## Worked problem: interference in Fowler–Nordheim injection from an aluminium gate

### Problem

An aluminium gate injects electrons through SiO₂ of thickness $d=$ 5 nm into a semiconductor anode. The voltage $V$ is the drop across the oxide, the field magnitude is $F=V/d$, and $q>0$ is the elementary charge. Energies are measured from the gate Fermi level.

**Data**

- The work function of Al(100) is 4.31 eV (compiled value, Tran 2019). The gate is taken to present this face to the oxide.
- The assumed electron affinity of the oxide is $\chi=$ 0.9 eV. The barrier follows from vacuum-level alignment, $\phi=W-\chi$.
- The assumed effective mass, the same in oxide and anode, is $m=$ 0.5 $m_e$.
- At the anode interface the conduction-band edge drops by an assumed $\Delta=$ 3.1 eV from oxide to anode.
- The assumed mean free path in the oxide conduction band is $\lambda=$ 1.5 nm, independent of energy. It is defined by the unscattered flux, which falls as $e^{-s/\lambda}$ over a path $s$.

**Model.** All electrons start at the Fermi level and move normal to the layer. The oxide field is uniform, the anode band is flat, and image forces are left out. Scattered electrons lose their phase and are collected by the anode. Scattering leaves the phase of the unscattered wave unchanged.

(a) Derive the factor by which reflection at the anode modulates the current.

(b) Find the oxide voltages of the first three interference maxima.

(c) Find the modulation amplitude at each of them.

(d) A reader attributes the whole fall in amplitude from the first to the third maximum to scattering. Which mean free path does the reader obtain?

### Solution

**(a) Phase, damping and current.** The oxide band edge is $U(x)=\phi-qFx$. For $qV>\phi$ an electron leaves the barrier at $x_t=\phi/(qF)$ and then travels in the conduction band over the length

$$L=d-\frac{\phi}{qF}=\frac{qV-\phi}{qF}.$$

Its wave number there is $k(x)=\sqrt{2mqF(x-x_t)}/\hbar$. The phase of a round trip between turning point and anode is

$$\Phi=2\int_{x_t}^{d}k\,dx=\frac{4\sqrt{2m}\,(qV-\phi)^{3/2}}{3\hbar qF}.$$

Two reflections add to this phase.

*At the anode*, write $K=qV-\phi$ for the kinetic energy in the oxide; in the anode it is $K+\Delta$. The wave numbers are $k_d=\sqrt{2mK}/\hbar$ and $k_a=\sqrt{2m(K+\Delta)}/\hbar$. With $k$ treated as locally constant at the interface, continuity of $\psi$ and $\psi'/m$ gives $1+r=t$ and $k_d(1-r)=k_at$. Hence

$$r=\frac{k_d-k_a}{k_d+k_a}=-\rho,\qquad \rho=\frac{\sqrt{K+\Delta}-\sqrt K}{\sqrt{K+\Delta}+\sqrt K}=\frac{\Delta}{\left(\sqrt{K+\Delta}+\sqrt K\right)^2}.$$

*At the turning point*, the barrier is taken as opaque to the returning wave. The solution that decays into the barrier has the WKB form $k^{-1/2}\sin(\theta+\pi/4)$ with $\theta=\int_{x_t}^{x}k\,dx'$. The ratio of its right-going to its left-going part is $-i$, which is the reflection coefficient.

The unscattered amplitude falls as $e^{-s/(2\lambda)}$, because its square is the flux. Over the round trip $s=2L$ this gives $e^{-L/\lambda}$. One round trip therefore multiplies the wave by

$$s_1=-i\,r\,e^{i\Phi}e^{-L/\lambda}=S\,e^{i(\Phi+\pi/2)},\qquad S=\rho\,e^{-L/\lambda}.$$

Let tunnelling supply the right-going amplitude $A_0$ at the turning point. The total right-going amplitude obeys $A=A_0+s_1A$, so $A=A_0/(1-s_1)$. The returning wave has magnitude $S|A|$. The net flux out of the barrier is proportional to $|A|^2(1-S^2)$, and all of it reaches the anode. Relative to the current $J_0$ at the same field without a returning wave,

$$\frac{J}{J_0}=\frac{1-S^2}{|1-s_1|^2}=\frac{1-S^2}{1+S^2+2S\sin\Phi}
=1+2\sum_{j=1}^{\infty}S^j\cos\!\left[j\left(\Phi+\frac{\pi}{2}\right)\right].$$

The fundamental oscillation has amplitude $2S=2\rho\,e^{-L/\lambda}$. Scattering thus damps it by $e^{-L/\lambda}$.

**(b) Voltages of the maxima.** Maxima are taken with respect to $\Phi$ at fixed $S$. They require $\sin\Phi=-1$:

$$\Phi_n=2\pi n-\frac{\pi}{2},\qquad n=1,2,3,\dots$$

Successive maxima differ by $2\pi$ in phase. The constant can be checked in the limit $\rho\to1$, $\lambda\to\infty$, where the anode acts as a hard wall. With $z=(x-x_t)(2mqF/\hbar^2)^{1/3}$ the wave function is $\mathrm{Ai}(-z)$ and $\Phi=\tfrac43z^{3/2}$ at the wall. The first zero, $z=$ 2.338, gives $\Phi=$ 4.767 rad, against the WKB value $3\pi/2=$ 4.712 rad.

The barrier is $\phi=$ 4.31 eV − 0.9 eV = 3.41 eV. Since $F=V/d$ depends on $V$, set $y=(qV-\phi)/\phi$. Then

$$\Phi=a\,\frac{y^{3/2}}{1+y},\qquad a=\frac{4d\sqrt{2m\phi}}{3\hbar}.$$

Here $\sqrt{2m\phi}/\hbar=$ 6.69 nm⁻¹, so $a=\tfrac43\times$ 5 nm × 6.69 nm⁻¹ = 44.6. The derivative of $y^{3/2}/(1+y)$ is $\sqrt y\,(3+y)/[2(1+y)^2]>0$, so each $\Phi_n$ has one root. Numerical solution gives $y_1=$ 0.261, $y_2=$ 0.520 and $y_3=$ 0.781. With $V_n=(1+y_n)\phi/q$:

| $n$ | $\Phi_n$ (rad) | $V_n$ (V) | $F_n$ (V/nm) | $L_n$ (nm) |
|---|---|---|---|---|
| 1 | 4.71 | 4.30 | 0.860 | 1.03 |
| 2 | 11.0 | 5.18 | 1.04 | 1.71 |
| 3 | 17.3 | 6.07 | 1.21 | 2.19 |

The premise of an opaque barrier can be tested at the highest of these fields. The WKB tunnelling factor $\exp[-4\sqrt{2m}\,\phi^{3/2}/(3\hbar qF_3)]$ is 1.3 × 10⁻¹¹.

**(c) Modulation amplitudes.** At the first maximum $K_1=qV_1-\phi=$ 0.890 eV, and $K_1+\Delta=$ 3.99 eV. These energies give $\rho_1=$ 0.359. The damping factor is $\exp(-$1.03 nm / 1.5 nm$)=$ 0.502, so the fundamental amplitude is $2S_1=$ 0.360. At $\sin\Phi=-1$ the full expression reduces to $J/J_0=(1+S)/(1-S)$, which is the peak value in the last column.

| $n$ | $K_n$ (eV) | $\rho_n$ | $e^{-L_n/\lambda}$ | $2S_n$ | peak $J/J_0$ |
|---|---|---|---|---|---|
| 1 | 0.890 | 0.359 | 0.502 | 0.360 | 1.44 |
| 2 | 1.77 | 0.248 | 0.320 | 0.158 | 1.17 |
| 3 | 2.66 | 0.191 | 0.232 | 0.0884 | 1.09 |

**(d) Apparent mean free path.** If $\rho$ were constant, $\ln S$ would fall linearly with $L$, and the reader would obtain

$$\lambda_{\rm app}=\frac{L_3-L_1}{\ln(S_1/S_3)},\qquad
\frac1{\lambda_{\rm app}}=\frac1\lambda+\frac{\ln(\rho_1/\rho_3)}{L_3-L_1}.$$

The numbers are $L_3-L_1=$ 1.16 nm and $\ln(S_1/S_3)=$ 1.40, hence $\lambda_{\rm app}=$ 0.825 nm. This is shorter than the assumed 1.5 nm, because $\rho$ also falls as $K$ rises. Dividing each amplitude by its $\rho_n$ before taking the logarithm restores $\lambda$.

Even without scattering, the peaks of $J/J_0$ become lower as the oxide voltage rises, because $\rho$ falls; scattering lowers them further. The curves show the full expression from (a) for $\lambda=$ 1.5 nm and for the limit $\lambda\to\infty$, with $d=$ 5 nm, $\phi=$ 3.41 eV, $m=$ 0.5 $m_e$ and $\Delta=$ 3.1 eV held fixed. The vertical lines mark the voltages $V_n$ from (b), which lie close to the peaks of both curves.

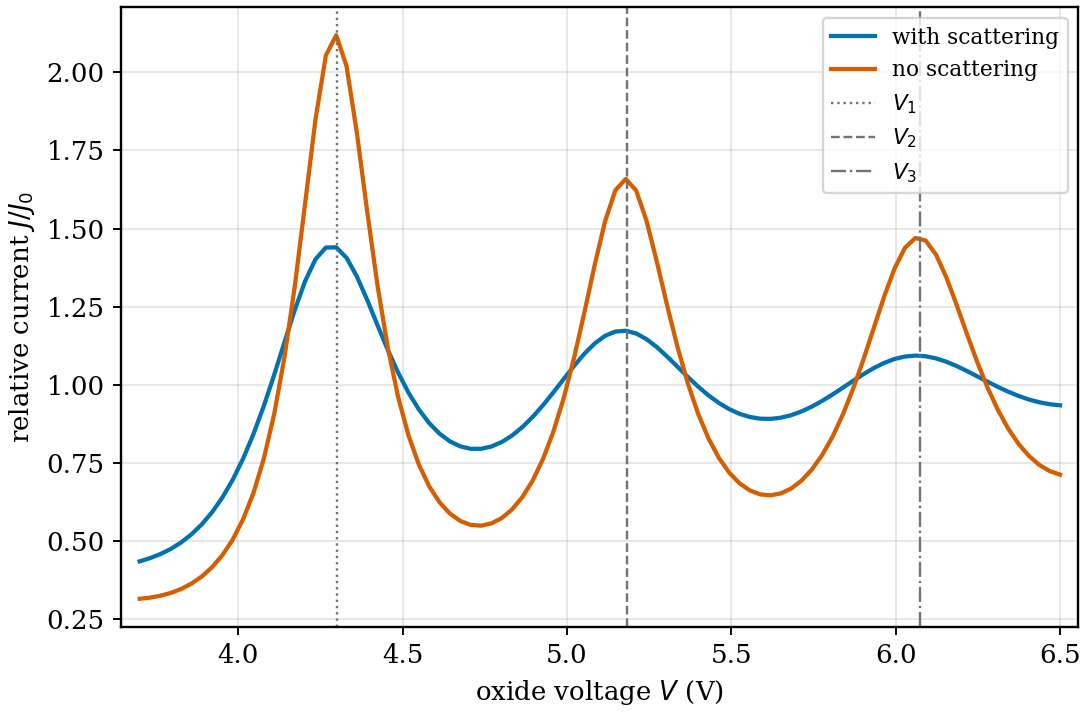

**Result.** In this model the maxima lie at oxide voltages of 4.30 V, 5.18 V and 6.07 V, with fundamental amplitudes of 0.360, 0.158 and 0.0884 relative to $J_0$.